Faster side facets on a GaAs ridge: does the top still close?

Question. A GaAs ridge runs along [100]. Its flat (001) top lies between the side facets (011) and (01̄1). The top closes during growth. How does the closing time respond if the normal speed v_s of both sides is changed while the normal speed v_t of the top stays fixed?

Premises. Both speeds are constant in time, no further facets appear, and each side meets the top until closure. The angle θ is measured between the outward normals of side and top. For [011] and [001], cos θ = 1/√2, so θ = 45°.

The rule for the width

Let x run across the ridge from its centre line and z point upward from the initial top. The initial width is w₀. After time t the two planes that meet at the right edge are

top: z = v_t t
side: x sin θ + z cos θ = (w₀/2) sin θ + v_s t

Inserting the first into the second gives the edge position x. By symmetry the width is w = 2x:

w = w₀ + 2(v_s − v_t cos θ) t / sin θ

The top therefore narrows if v_s < v_t cos θ. Setting w = 0 gives the closing time

T = w₀ sin θ / (2g), with g = v_t cos θ − v_s > 0

Prediction by reasoning

The sides lean inward, so a rising top moves into a narrower part of the ridge. Outward growth of the sides adds width and opposes this. A larger v_s must therefore delay closure, and a smaller v_s must hasten it.

The size follows from T ∝ 1/g. If v_s changes by a small step δ < g, then

raising v_s by δ: delay = T δ/(g − δ)
lowering v_s by δ: saving = T δ/(g + δ)

The delay is larger than the saving because its denominator is smaller. If v_s rises by g, the width stays constant. If it rises by more than g, the top widens.

Prediction by calculation

Take a model ridge with w₀ = 100 nm and assumed speeds v_t = 0.2 nm/s and v_s = 0.08 nm/s. Then v_t cos θ = 0.141 nm/s and g = 0.0614 nm/s. The unchanged ridge closes after T = 576 s.

1. Lower v_s by 0.02 nm/s. The top closes after 434 s, which is 141 s earlier.

2. Raise v_s by 0.02 nm/s. The top closes after 854 s, which is 278 s later. The same step in speed gives a larger shift in time than in case 1.

3. Raise v_s by 0.08 nm/s. This step exceeds g, so the sign of dw/dt reverses. The top widens at 0.0525 nm/s. At the moment when the unchanged ridge would close, this one has a top 130 nm wide.

Cases 1 and 2 are marked, with the unchanged ridge between them, on the curve of closing time T against v_s, for fixed w₀ = 100 nm, v_t = 0.2 nm/s and θ = 45°. The curve steepens as v_s increases, so the equal steps in speed to either side of the unchanged ridge give a larger delay than saving.

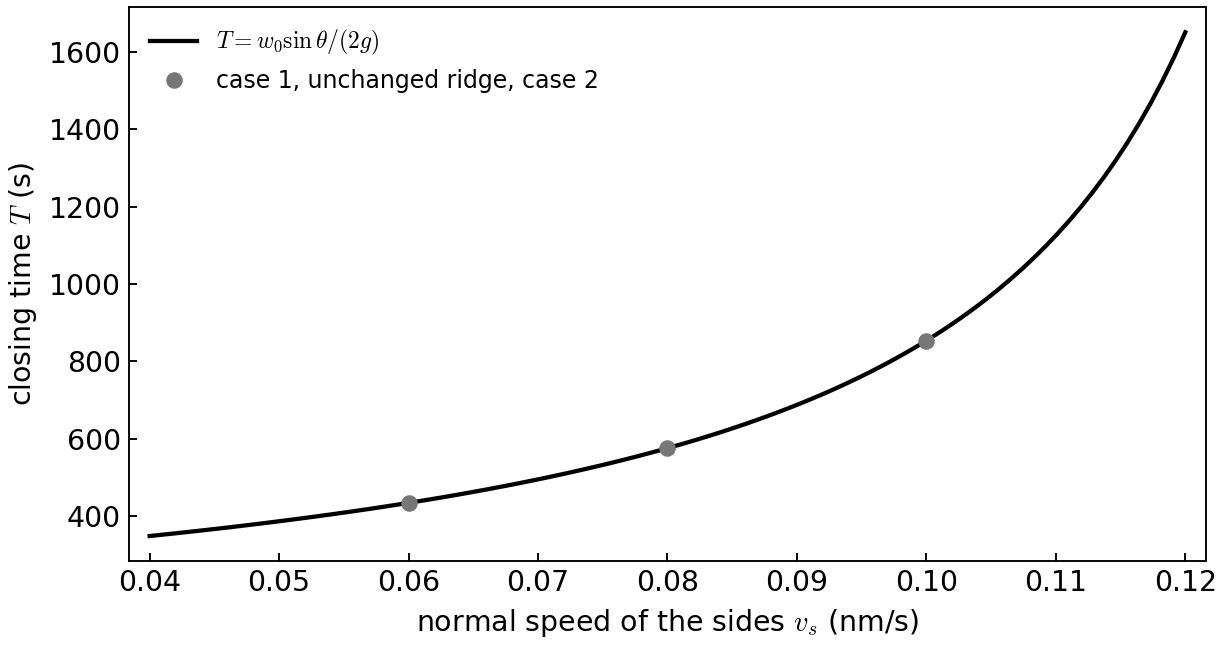

Answer. Raising v_s delays closure, and the delay grows without bound as v_s approaches v_t cos θ. At and above that speed the top does not close. For this model ridge, the margin to that limit is g = 0.0614 nm/s.